# The trigonal crystal field in $D\sigma$ and $D\tau$

**Lecturer:** One electron sits in a d shell with a fixed radial function, at the centre of six equivalent ligands whose arrangement has $D_{3d}$ symmetry. Spin-orbit coupling is left out of the model. The $z$ axis is the threefold axis, and the $xz$ plane is a mirror plane containing a ligand above the $xy$ plane. We want the five orbital energies.

**Student:** That potential could contain any number of terms. Why should a few parameters do?

**Lecturer:** Expand its angular part in $C_{kq}=\sqrt{4\pi/(2k+1)}\,Y_{kq}$, with Condon–Shortley phases, and absorb the radial integrals in coefficients:

$$V=\sum_{k,q}B_{kq}\,C_{kq}(\theta,\varphi).$$

A product of two $l=2$ harmonics contains ranks $k=0$ to $4$ and has even parity, so $k=0,2,4$ remain. The $k=0$ term shifts all five levels equally, and I set it to zero. Threefold symmetry requires $q$ to be a multiple of 3. That leaves $B_{20}$, $B_{40}$ and $B_{4,\pm3}$.

The potential is real, so $B_{4,-3}=-B_{43}^*$. The mirror $\varphi\to-\varphi$ requires $B_{4,-3}=-B_{43}$. Hence $B_{43}$ is real, and three real parameters describe the field within the d shell.

## The regular octahedron seen along its threefold axis

**Student:** For a regular octahedron there is one parameter, $Dq$. How do three coefficients become one?

**Lecturer:** In the group $O_h$, the rank-2 harmonics span $E_g+T_{2g}$, which has no invariant, so $B_{20}=0$. The rank-4 harmonics span $A_{1g}+E_g+T_{1g}+T_{2g}$, which has one invariant up to a factor. We can construct it from the ligand directions $\mathbf n_i$ with the addition theorem:

$$\sum_{i=1}^{6}P_4(\mathbf n_i\cdot\hat{\mathbf r})=\sum_q\Big[\sum_{i=1}^{6}C_{4q}^*(\mathbf n_i)\Big]C_{4q}(\hat{\mathbf r}).$$

The brackets are therefore proportional to the $B_{4q}$. Three ligands have $\cos\theta=1/\sqrt3$ and $\varphi=0,\,2\pi/3,\,4\pi/3$. The other three are opposite to them. With

$$C_{40}=\tfrac18(35\cos^4\theta-30\cos^2\theta+3),\qquad C_{43}=-\tfrac{\sqrt{35}}{4}\sin^3\theta\cos\theta\,e^{3i\varphi},$$

each ligand contributes $\tfrac18(\tfrac{35}{9}-10+3)=-\tfrac{7}{18}$ to the $q=0$ bracket.

**Student:** Don't the upper and lower ligands cancel for $q=3$, since $\cos\theta$ changes sign?

**Lecturer:** The azimuth also changes by $\pi$, so $e^{3i\varphi}$ changes sign too, and the product is unchanged. With $\sin^3\theta\cos\theta=2\sqrt2/9$ for an upper ligand, every ligand contributes $-\tfrac{\sqrt{35}}4\cdot\tfrac{2\sqrt2}9=-\tfrac{\sqrt{70}}{18}$. Therefore

$$\frac{B_{43}}{B_{40}}=\frac{\sqrt{70}}{7}=\sqrt{\frac{10}{7}}.$$

Turning the $x$ axis about $z$ changes the phase of $B_{43}$ but leaves the magnitude of this ratio unchanged.

**Student:** That fixes the ratio. What fixes the scale?

**Lecturer:** The definition of $Dq$: $t_{2g}$ lies at $-4Dq$ and $e_g$ at $6Dq$. We need one orbital whose parentage is known. Let $X,Y,Z$ point along the ligands, so that $z=(X+Y+Z)/\sqrt3$. Then

$$3z^2-r^2=(X+Y+Z)^2-(X^2+Y^2+Z^2)=2(XY+YZ+ZX).$$

The orbital $|m=0\rangle$ is thus pure $t_{2g}$, and its energy must be $-4Dq$. To use this we need the diagonal matrix elements.

## Matrix elements

**Lecturer:** Put $x=\cos\theta$. Integrating $|Y_{2m}|^2$ over $\varphi$ gives the densities below, normalised on $-1\le x\le1$. Their moments give the averages of $C_{20}=\tfrac12(3x^2-1)$ and $C_{40}$.

| $m$ | density in $x$ | $\langle x^2\rangle$ | $\langle x^4\rangle$ | $\langle C_{20}\rangle$ | $\langle C_{40}\rangle$ |
|---|---|---|---|---|---|
| $0$ | $\tfrac58(3x^2-1)^2$ | $\tfrac{11}{21}$ | $\tfrac37$ | $\tfrac27$ | $\tfrac27$ |
| $\pm1$ | $\tfrac{15}4x^2(1-x^2)$ | $\tfrac37$ | $\tfrac5{21}$ | $\tfrac17$ | $-\tfrac4{21}$ |
| $\pm2$ | $\tfrac{15}{16}(1-x^2)^2$ | $\tfrac17$ | $\tfrac1{21}$ | $-\tfrac27$ | $\tfrac1{21}$ |

So $\tfrac27B_{40}=-4Dq$, and the regular octahedron has

$$B_{40}=-14Dq,\qquad B_{43}=-14\sqrt{\tfrac{10}{7}}\,Dq.$$

**Student:** And the terms with $q=\pm3$?

**Lecturer:** They change $m$ by 3, so they connect $|2\rangle$ with $|-1\rangle$ and $|-2\rangle$ with $|1\rangle$. Inserting the harmonics and doing the $\varphi$ integral gives

$$\langle2|C_{43}|{-1}\rangle=-\frac{15}{8}\cdot\frac{\sqrt{35}}4\int_{-1}^{1}x^2(1-x^2)^3dx=-\frac{15}{8}\cdot\frac{\sqrt{35}}4\cdot\frac{32}{315}=-\frac{\sqrt{35}}{21}.$$

The element $\langle-2|C_{4,-3}|1\rangle$ has the same value: $C_{4,-3}$ and $Y_{21}$ each bring one sign change relative to $C_{43}$ and $Y_{2,-1}$. Since $B_{4,-3}=-B_{43}$,

$$\langle2|V|{-1}\rangle=\frac{10\sqrt2}{3}Dq,\qquad\langle-2|V|1\rangle=-\frac{10\sqrt2}{3}Dq.$$

## The cubic orbitals in the trigonal basis

**Lecturer:** In the basis $|2\rangle,|-1\rangle$ the cubic field is

$$Dq\begin{pmatrix}-\tfrac23&\tfrac{10\sqrt2}3\\[2pt]\tfrac{10\sqrt2}3&\tfrac83\end{pmatrix}.$$

Its trace is $2Dq$ and its determinant is $-24Dq^2$, so its eigenvalues are $-4Dq$ and $6Dq$. Solving for the vectors, and repeating this with the opposite off-diagonal sign for the other pair, gives

$$|t_\pm\rangle=\sqrt{\tfrac23}\,|{\pm2}\rangle\mp\sqrt{\tfrac13}\,|{\mp1}\rangle,\qquad |e_\pm\rangle=\sqrt{\tfrac13}\,|{\pm2}\rangle\pm\sqrt{\tfrac23}\,|{\mp1}\rangle.$$

**Student:** I expected the regular octahedron to give no information beyond $-4$ and $6$. Why work for the vectors?

**Lecturer:** The distortion acts differently on $|m|=1$ and $|m|=2$. The weights $\tfrac23$ and $\tfrac13$ determine how each cubic level responds.

## Adding the trigonal distortion

**Lecturer:** For the distorted octahedron, define the three parameters by

$$B_{20}=-7D\sigma,\qquad B_{40}=-14Dq-21D\tau,\qquad B_{43}=-14\sqrt{\tfrac{10}{7}}\,Dq.$$

**Student:** Isn't it arbitrary to put all of $B_{43}$ into $Dq$?

**Lecturer:** It is the convention that defines $Dq$ here. The three equations can be solved uniquely for $Dq$, $D\sigma$ and $D\tau$, so no term of the $D_{3d}$ field is lost. For a regular octahedron $D\sigma=D\tau=0$.

The added part, $V'=-7D\sigma\,C_{20}-21D\tau\,C_{40}$, is diagonal in $m$. The table gives

$$\begin{aligned}
v_0&=-2D\sigma-6D\tau,\\
v_1&=-D\sigma+4D\tau,\\
v_2&=2D\sigma-D\tau,
\end{aligned}$$

where the subscript is $|m|$. Now take expectation values in the cubic orbitals:

$$\begin{aligned}
\varepsilon(a_1)&=-4Dq+v_0=-4Dq-2D\sigma-6D\tau,\\
\varepsilon(e,t_{2g})&=-4Dq+\tfrac23v_2+\tfrac13v_1=-4Dq+D\sigma+\tfrac23D\tau,\\
\varepsilon(e,e_g)&=6Dq+\tfrac13v_2+\tfrac23v_1=6Dq+\tfrac73D\tau.
\end{aligned}$$

**Student:** $D\sigma$ has vanished from the last line. Did you drop it?

**Lecturer:** It cancels: $\tfrac13\cdot2-\tfrac23\cdot1=0$. You can check all three lines with the trace. Each $e$ level counts twice, and the weighted sum has coefficients $-4-8+12=0$ for $Dq$, $-2+2=0$ for $D\sigma$ and $-6+\tfrac43+\tfrac{14}3=0$ for $D\tau$.

**Student:** But the two $e$ sets have the same symmetry in $D_{3d}$. They should mix.

**Lecturer:** They do. The element between them is

$$W=\langle t_\pm|V'|e_\pm\rangle=\frac{\sqrt2}3(v_2-v_1)=\frac{\sqrt2}{3}(3D\sigma-5D\tau).$$

The elements $\langle t_\pm|V'|e_\mp\rangle$ vanish, because the two vectors share no value of $m$. Reversing the phase of one set reverses the sign of $W$, while the energies depend on $W^2$:

$$E_\mp=\frac{\varepsilon(e,t_{2g})+\varepsilon(e,e_g)}2\mp\frac12\sqrt{\big[\varepsilon(e,e_g)-\varepsilon(e,t_{2g})\big]^2+4W^2}.$$

**Student:** Then in what sense are your three energies right?

**Lecturer:** For $Dq>0$, expand the root in $D\sigma$ and $D\tau$. Because $W$ is linear in them, mixing enters at second order, where it lowers the lower $e$ set by $W^2/(10Dq)$ and raises the upper one equally. The two $e$ energies are thus correct to first order. The $a_1$ orbital has no partner to mix with, so its expression holds to all orders in this model.

## Numerical illustration: Cr³⁺ in MgAl₂O₄

**Student:** Give me numbers for an oxide barrier.

**Lecturer:** Take a model MgAl₂O₄ barrier film in a memory cell, with a Cr³⁺ defect on a $D_{3d}$ site. I assume $Dq=$ 1800 cm⁻¹, $D\sigma=$ 200 cm⁻¹ and $D\tau=$ 50 cm⁻¹. Energies are expressed as wavenumbers, $E/(hc)$. The results belong to this model.

| Level | First order (cm⁻¹) | With $e$–$e$ mixing (cm⁻¹) |
|---|---|---|
| $a_1$ | -7900.0 | -7900.0 |
| $e$ from $t_{2g}$ | -6966.7 | -6968.2 |
| $e$ from $e_g$ | 10916.7 | 10918.2 |

The coupling is $W=$ 165.0 cm⁻¹.

**Student:** That coupling is not small next to the splitting of $t_{2g}$. Shouldn't it spoil the first-order result?

**Lecturer:** Compare it with the gap it acts across, which is $10Dq$ at zeroth order. Mixing moves the lower $e$ set down by 1.52 cm⁻¹. The first-order splitting is

$$\varepsilon(e,t_{2g})-\varepsilon(a_1)=3D\sigma+\tfrac{20}3D\tau,$$

which equals 933.3 cm⁻¹, or 115.7 meV after multiplication by $hc$. The shift is less than one hundredth of this splitting.

The lower $e$ level bends down from its first-order line when $D\sigma$ is large with either sign, while $a_1$ stays straight and crosses the $e$ level near $D\sigma=$ -111 cm⁻¹. The plot shows these energies against $D\sigma$, with $Dq=$ 1800 cm⁻¹ and $D\tau=$ 50 cm⁻¹ held fixed.

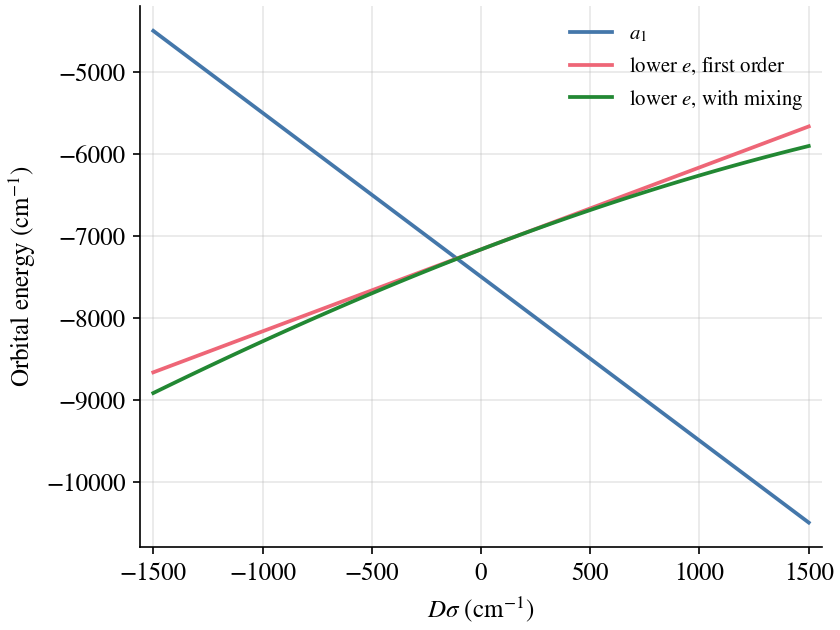

**Student:** Cr³⁺ has three d electrons, though.

**Lecturer:** Place one in each orbital derived from $t_{2g}$. To first order their one-electron energies add up to

$$\varepsilon(a_1)+2\varepsilon(e,t_{2g})=-12Dq-\tfrac{14}3D\tau,$$

so $D\sigma$ cancels from the sum although it splits the levels. For the assumed parameters the sum is -21833.3 cm⁻¹. With $a_1$ below the lower $e$ set, the threefold-axis orbital $3z^2-r^2$ is the lowest orbital of this model defect.